# How to read an error plot and find where a short formula is good enough

Take a long row of equal atoms joined by equal springs, and swap one atom for a lighter one without changing the springs. The light atom can then vibrate at a frequency $\omega_L$ above $\omega_m$, the highest frequency of the pure row, with the motion dying away on both sides. The mass ratio $\mu$ is the swapped atom's mass divided by that of a host atom. For this model there is an exact formula, $\omega_L/\omega_m = 1/\sqrt{\mu(2-\mu)}$, and there are two shorter ones. How far can each be trusted?

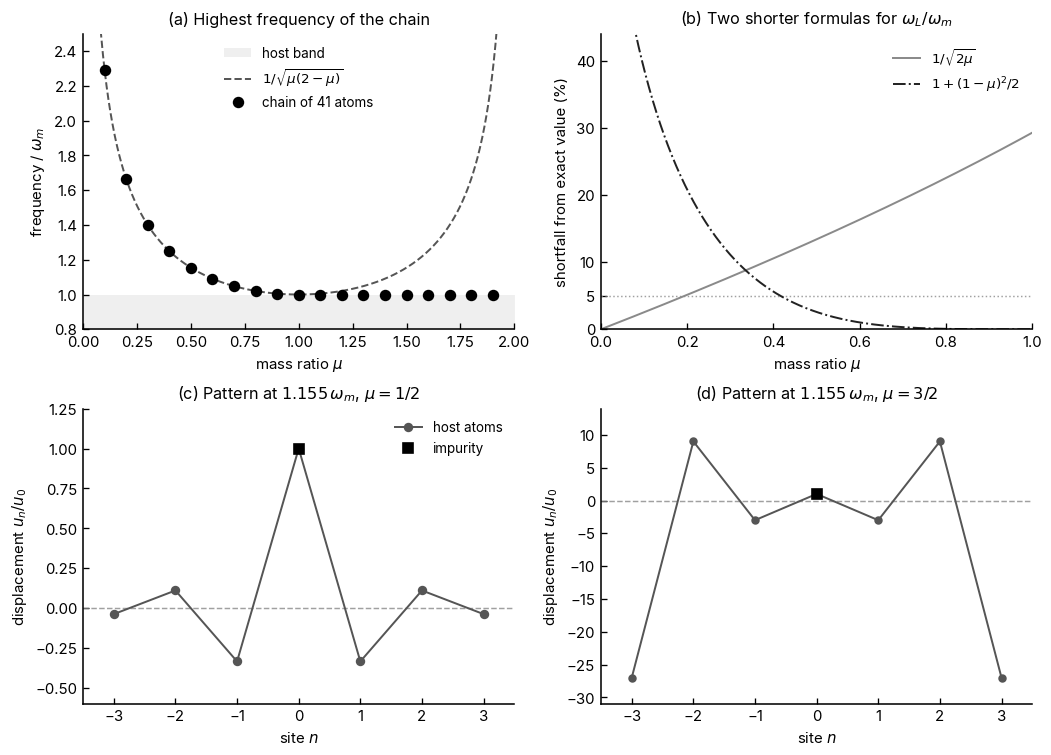

## 1. Check the reference first

An error curve is only as good as the value it is measured against. In panel (a), the dots are the highest frequencies of a 41-atom chain, calculated from its equations of motion. Follow them from the left: they sit on the dashed exact formula until $\mu = 1$. Beyond that the formula climbs again, while the dots stay at the top of the grey band.

Panels (c) and (d) show why. They give each atom's displacement $u_n$ relative to that of the swapped atom, $u_0$. Both patterns obey the equations of motion at the same frequency, but only the one in (c) shrinks outwards. The one in (d) grows with every step, so it cannot be a vibration held at the impurity. The reference is therefore valid for $\mu$ between 0 and 1, exactly the range drawn in panel (b).

## 2. Choose a tolerance and read across

The dotted line in panel (b) marks an error of 5%. A formula passes wherever its curve lies below that line:

- **$1/\sqrt{2\mu}$** passes for $\mu$ up to about 0.2.
- **$1+(1-\mu)^2/2$** passes from about 0.41 up to 1.

Between these ranges, neither is good enough. Now find the point where the two curves cross and read its height. That is the largest error you can make if you always pick the better formula. A tolerance above that height leaves no gap between the ranges.

## 3. Use the shapes

Suppose you now demand 2.5% instead of 5%. The solid curve is almost straight from the origin, so its range halves, to about $\mu = 0.1$. The dash-dotted curve is steep on the left and very flat on the right, so its range loses much less: it now starts near 0.5.

The flatness has a reason. With $\varepsilon = 1-\mu$, the exact formula is $1/\sqrt{1-\varepsilon^2} = 1 + \varepsilon^2/2 + 3\varepsilon^4/8 + \dots$ The short formula keeps the first two terms, so its error begins with $\varepsilon^4$. Halving a small $\varepsilon$ cuts the error about sixteenfold.

## 4. Trace an error to its cause

The formula $1/\sqrt{2\mu}$ treats the light atom's neighbours as if they were held still. Panel (c), drawn for $\mu = 1/2$, shows how they really move: against the light atom. Read the size of the displacement at $n = 1$ and call it $q$.

The springs beside the light atom are stretched or squeezed by $1+q$ instead of 1, so the force on it is larger by that factor. Frequency goes as the square root of force per displacement, so the short formula falls short by the fraction

$$1-\frac{1}{\sqrt{1+q}}.$$

Put in your reading. The result should match the height of the solid curve at $\mu = 0.5$, about 13%.

## 5. Ask what the percentage is a percentage of

Panel (b) gives the error in the whole frequency. You may instead need the gap between the vibration and the top of the band, and that is a harder test.

At $\mu = 0.5$, the second formula gives 1.125 and the exact one 1.155. The frequency is less than 3% too low. The gap, however, comes out as 0.125 instead of 0.155, which is about 19% too small. The 5% ranges above are therefore ranges for the frequency; for the gap, you would have to draw a new error curve.